# Porosity from the scattering invariant and the critical angle

The mean scattering length density of a porous film depends on two unknowns, the porosity and the density of the walls. Its variance depends on the same two unknowns in a different way. We show that the critical angle of total reflection gives the mean and that the integrated small-angle scattering gives the variance, and we then eliminate the wall density between them.

## Premises and conventions

The X-ray scattering length density is $\rho(\mathbf r)=r_e n_e(\mathbf r)$, where $r_e$ is the classical electron radius and $n_e$ is the effective density of scattering electrons, smoothed over atomic distances. The dimension of $\rho$ is inverse length squared. For radiation of vacuum wavelength $\lambda$ and wavenumber $k=2\pi/\lambda$, scattered through small angles, we set the polarisation factor to one and describe the field by the scalar wave equation

$$
\left[\nabla^2+k^2-4\pi\rho(\mathbf r)\right]\psi=0. \tag{1}
$$

Angle brackets denote an average over realisations of the pore structure. The premises are as follows.

1. **Homogeneity.** The film has a flat surface, borders on vacuum and is statistically homogeneous, both laterally and in depth. The mean $\rho_{\rm av}=\langle\rho\rangle$ is therefore independent of position in the film. With $\delta\rho=\rho-\rho_{\rm av}$, the correlation function $C(\mathbf r)=\langle\delta\rho(\mathbf r_0)\,\delta\rho(\mathbf r_0+\mathbf r)\rangle$ is independent of $\mathbf r_0$. It is taken to be continuous.
2. **Weak scattering.** The diffuse scattering, measured in transmission, is treated in the first Born approximation. In the specular wave, terms of second order in $\delta\rho$ are dropped.
3. **Weak absorption.** We take $\rho$ to be real. Absorption is retained as an attenuation over long paths: the diffuse intensity is corrected for transmission, and the film is thick enough to extinguish the wave returned by the substrate at grazing incidence.
4. **Absolute intensity.** The intensity $I(\mathbf q)$ is the diffuse differential cross section per unit volume of film, pores included. Scattering by the substrate and by atomic-scale structure has been subtracted.
5. **Two phases.** Empty pores, with $\rho=0$, occupy a volume fraction $\phi<1$, the porosity. The rest is wall material of one uniform, unknown scattering length density $\rho_w$, and the interfaces are sharp.

## The critical angle gives the mean

Write $\psi=\langle\psi\rangle+\delta\psi$ and average Eq. (1) inside the film:

$$
\left[\nabla^2+k^2-4\pi\rho_{\rm av}\right]\langle\psi\rangle=4\pi\langle\delta\rho\,\delta\psi\rangle .
$$

Since $\delta\psi$ is of first order in $\delta\rho$, the right side is of second order and is dropped by premise 2. The specular wave thus sees a uniform medium of density $\rho_{\rm av}$.

Let $z$ be the coordinate along the film normal, and let a plane wave arrive at the grazing angle $\theta$, measured from the surface. Its wavevector component parallel to the surface, $k\cos\theta$, is conserved. The normal component is $k_z=k\sin\theta$ outside the film, and inside it obeys

$$
k_z'^{\,2}=k_z^2-4\pi\rho_{\rm av}.
$$

With reflected amplitude $A_r$ and transmitted amplitude $A_t$, continuity of the wave and of its normal derivative requires $1+A_r=A_t$ and $k_z(1-A_r)=k_z'A_t$. Hence

$$
A_r=\frac{k_z-k_z'}{k_z+k_z'} .
$$

For $k_z^2<4\pi\rho_{\rm av}$ the component $k_z'$ is imaginary. Numerator and denominator are then complex conjugates, so $|A_r|=1$. Total reflection ends at the critical angle $\theta_c$, where $k_z'=0$. In terms of the critical wavevector transfer $q_c=2k\sin\theta_c$,

$$
\rho_{\rm av}=\frac{q_c^2}{16\pi}=\frac{\pi\sin^2\theta_c}{\lambda^2}. \tag{2}
$$

## The invariant gives the variance

The outgoing spherical wave satisfies $(\nabla^2+k^2)\,e^{ikr}/r=-4\pi\delta^3(\mathbf r)$. We use it as the Green function of Eq. (1) and replace $\psi$ in the source term $4\pi\rho\psi$ by the incident wave. The far-field scattering amplitude of an illuminated film volume $V$ is then

$$
A(\mathbf q)=-\int_V\rho(\mathbf r)\,e^{-i\mathbf q\cdot\mathbf r}\,d^3r ,
$$

where $\mathbf q$ is the scattered wavevector minus the incident one. The mean cross section splits as $\langle|A|^2\rangle=|\langle A\rangle|^2+\langle|A-\langle A\rangle|^2\rangle$. The first term is the scattering of a uniform slab. The second is the diffuse scattering, so

$$
I(\mathbf q)=\frac1V\int_V\!\int_V C(\mathbf r_1-\mathbf r_2)\,e^{-i\mathbf q\cdot(\mathbf r_1-\mathbf r_2)}\,d^3r_1\,d^3r_2 .
$$

Change variables to $\mathbf r=\mathbf r_1-\mathbf r_2$ and $\mathbf r_2$. The integral over $\mathbf r_2$ gives the volume $Vg(\mathbf r)$ that $V$ shares with its own copy shifted by $\mathbf r$. Therefore

$$
I(\mathbf q)=\int g(\mathbf r)\,C(\mathbf r)\,e^{-i\mathbf q\cdot\mathbf r}\,d^3r,\qquad g(\mathbf 0)=1. \tag{3}
$$

The product $gC$ is continuous and its transform $I$ is non-negative, so the Fourier inversion theorem applies at $\mathbf r=\mathbf 0$:

$$
\int I(\mathbf q)\,d^3q=(2\pi)^3\,C(\mathbf 0).
$$

Let $\bar I(q)$ be the average of $I$ over all directions of $\mathbf q$. We define the invariant $Q$ as its second moment, and obtain

$$
Q\equiv\int_0^\infty q^2\,\bar I(q)\,dq=\frac1{4\pi}\int I(\mathbf q)\,d^3q
=2\pi^2\left(\langle\rho^2\rangle-\rho_{\rm av}^2\right). \tag{4}
$$

Here $C(\mathbf 0)$ has been written out as the variance of $\rho$. The intensity has the dimension of inverse length, and $Q$ that of inverse length to the fourth power. The derivation of Eq. (4) uses premises 1 to 4 and does not use premise 5.

Equation (4) does not require isotropy, but it does require the average over directions. For a structure with rotational symmetry about the film normal, with $q_\parallel$ the in-plane magnitude of $\mathbf q$, it reads

$$
Q=\frac12\int_{-\infty}^{\infty}dq_z\int_0^\infty q_\parallel\,I(q_\parallel,q_z)\,dq_\parallel .
$$

Consider an isotropic structure of intensity $I_{\rm iso}(q)$ that is stretched by a factor $a$ along $z$, in a film large enough that we may set $g=1$ over the range of $C$. The substitution $z\to az$ in Eq. (3) gives $I=a\,I_{\rm iso}\big(\sqrt{q_\parallel^2+a^2q_z^2}\,\big)$. Stretching leaves the variance, and hence $Q$, unchanged. Using the in-plane cut $q_z=0$ in place of $\bar I$ would give $aQ$.

## Eliminating the wall density

By premise 5, $\rho=\rho_w\chi$, where $\chi(\mathbf r)$ equals 1 in the walls and 0 in the pores. Since $\langle\chi\rangle=1-\phi$ and $\chi^2=\chi$,

$$
\rho_{\rm av}=(1-\phi)\rho_w,\qquad \langle\rho^2\rangle=(1-\phi)\rho_w^2 . \tag{5}
$$

Insertion into Eq. (4) gives

$$
Q=2\pi^2\left[(1-\phi)-(1-\phi)^2\right]\rho_w^2=2\pi^2\phi(1-\phi)\rho_w^2 .
$$

Both $Q$ and $\rho_{\rm av}^2$ are proportional to $\rho_w^2$, which cancels from their ratio:

$$
\boxed{\;X\equiv\frac{Q}{2\pi^2\rho_{\rm av}^2}=\frac{\phi}{1-\phi}\;} \tag{6}
$$

By Eq. (2), $2\pi^2\rho_{\rm av}^2=q_c^4/128$, so $X$ is fixed by the two measured quantities. Solving Eq. (6) for $\phi$ and returning to Eq. (5), we find

$$
X=\frac{128\,Q}{q_c^4},\qquad \phi=\frac{X}{1+X},\qquad \rho_w=(1+X)\,\rho_{\rm av}. \tag{7}
$$

Under premises 1 to 5, the wall density is thus a result of the measurement.

The logarithmic differential of Eq. (6) is $dX/X=d\phi/[\phi(1-\phi)]$. With Eq. (7), errors in the two measured quantities propagate to first order as

$$
d\phi=\phi(1-\phi)\left(\frac{dQ}{Q}-4\,\frac{dq_c}{q_c}\right). \tag{8}
$$

Because $I$ is normalised to the film volume, $dQ/Q$ includes errors in the film thickness as well as in the intensity calibration.

## Walls that are not uniform

A wall with a silicon core and an oxide skin violates premise 5 if the two densities differ. Equations (2) and (4) do not depend on that premise, so we can relax it. Keep the pores empty, and let $\rho$ within the walls have mean $\bar\rho_w$ and variance $s^2\bar\rho_w^{\,2}$. Equation (5) becomes

$$
\rho_{\rm av}=(1-\phi)\bar\rho_w,\qquad \langle\rho^2\rangle=(1-\phi)(1+s^2)\bar\rho_w^{\,2}.
$$

The definition of $X$ and Eq. (4) give $1+X=\langle\rho^2\rangle/\rho_{\rm av}^2=(1+s^2)/(1-\phi)$. Call $\phi_{\rm app}=X/(1+X)$ the apparent porosity obtained from Eq. (7). Then $1-\phi=(1+s^2)(1-\phi_{\rm app})$, or

$$
\phi=\phi_{\rm app}-s^2\,(1-\phi_{\rm app}). \tag{9}
$$

Since $s^2\ge0$, the apparent porosity is an upper bound on the true one, and the two coincide for uniform walls.

Now let oxide fill a fraction $f$ of the wall volume, with a scattering length density $\eta$ times that of the core. In units of the core density, the wall has mean $1-f+f\eta$ and variance $f(1-f)(1-\eta)^2$. The inequality of the arithmetic and geometric means gives $(1-f+f\eta)^2\ge4f(1-f)\eta$, and therefore

$$
s^2=\frac{f(1-f)(1-\eta)^2}{(1-f+f\eta)^2}\le\frac{(1-\eta)^2}{4\eta}. \tag{10}
$$

Equality holds at $f=1/(1+\eta)$. The bias in the porosity is thus of second order in the contrast $1-\eta$, and it can be bounded without knowing how much of the wall is oxidised.

## Illustration: porous silicon with partly oxidised walls

Take a model film with an assumed isotropic correlation function $C(r)=C(0)\,e^{-r/\xi}$, and set $g=1$. The angular integration in Eq. (3) leaves

$$
I(q)=4\pi C(0)\int_0^\infty r^2e^{-r/\xi}\,\frac{\sin qr}{qr}\,dr=\frac{I_0}{(1+q^2\xi^2)^2},\qquad I_0=8\pi\xi^3C(0).
$$

With $u=q_m\xi$, the contribution to the invariant from wavevector transfers up to $q_m$ is

$$
\int_0^{q_m}q^2I(q)\,dq=\frac{I_0}{2\xi^3}\left(\arctan u-\frac{u}{1+u^2}\right). \tag{11}
$$

As $q_m\to\infty$ this tends to $Q=\pi I_0/(4\xi^3)=2\pi^2C(0)$, in agreement with Eq. (4).

Suppose that at a wavelength of 0.154 nm the critical angle is 0.140°. Suppose also that the diffuse intensity, recorded up to $q_m$ = 2 nm$^{-1}$, follows the model curve with $I_0$ = 6000 cm$^{-1}$ and $\xi$ = 3 nm. These are illustrative readings, and the results belong to the model film. We assume that the same curve continues beyond $q_m$, and first treat the walls as uniform.

| Quantity | Obtained from | Value |
|---|---|---|
| $q_c$ | $2k\sin\theta_c$ | 0.199 nm$^{-1}$ |
| $\rho_{\rm av}$ | Eq. (2) | 7.91 × 10¹⁰ cm$^{-2}$ |
| $Q$ | $\pi I_0/(4\xi^3)$ | 1.75 × 10²³ cm$^{-4}$ |
| $X$ | Eq. (6) | 1.41 |
| $\phi$ | Eq. (7) | 0.586 |
| $\rho_w$ | Eq. (7) | 1.91 × 10¹¹ cm$^{-2}$ |

By Eq. (11), the recorded range holds a fraction 0.792 of the invariant. Omitting the continuation would lower the inferred porosity to 0.528. By Eq. (8), an overestimate of $Q$ by 5% raises the inferred porosity by 0.012, and an overestimate of $q_c$ by 1% lowers it by 0.0097.

Next resolve the walls into a core of assumed scattering length density 2.0 × 10¹¹ cm$^{-2}$ and an oxide skin with an assumed ratio $\eta$ = 0.9. The tabulated $\rho_w$ lies between the densities of these two components. Equation (10) limits $s^2$ to at most 0.0028. By Eq. (9), the true porosity then lies below the tabulated value by at most 0.0012, whatever the oxide fraction.

Using the critical angle alone, with the core density put in place of $\rho_w$ in Eq. (5), would give a porosity of 0.605. This exceeds the tabulated value by 0.019, more than ten times the bound on the bias from the oxide skin. The invariant and the critical angle together give the model film a porosity of 0.586, with no wall density supplied.

The plot below shows the uniform wall density that each measurement requires at a trial porosity: $\rho_w=\rho_{\rm av}/(1-\phi)$ from the critical angle and $\rho_w=\sqrt{Q/[2\pi^2\phi(1-\phi)]}$ from the invariant, with $\rho_{\rm av}$ and $Q$ held at their tabulated values. Either measurement alone allows a whole curve of pairs $(\phi,\rho_w)$. The two curves cross only once, at $\phi$ = 0.586 and $\rho_w$ = 1.91 × 10¹¹ cm$^{-2}$, which is the solution given by Eq. (7).

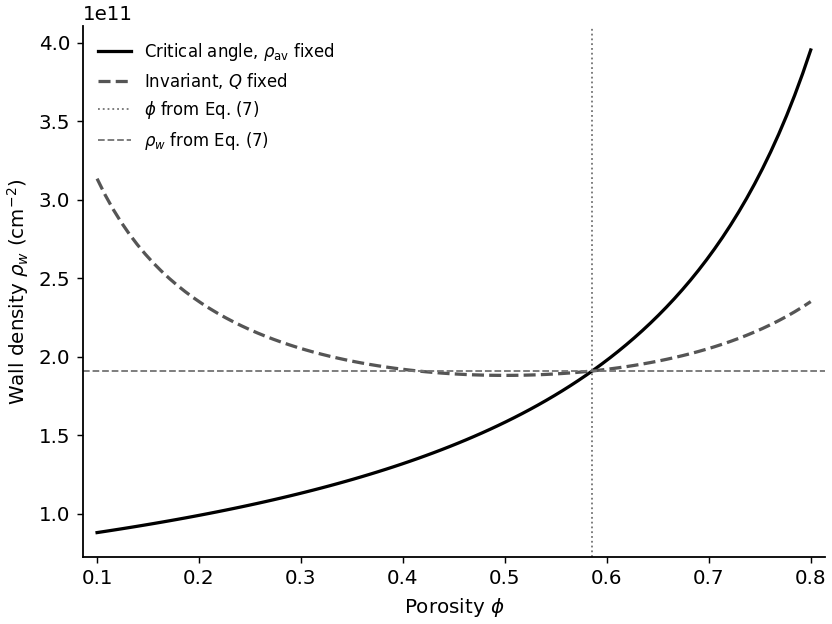

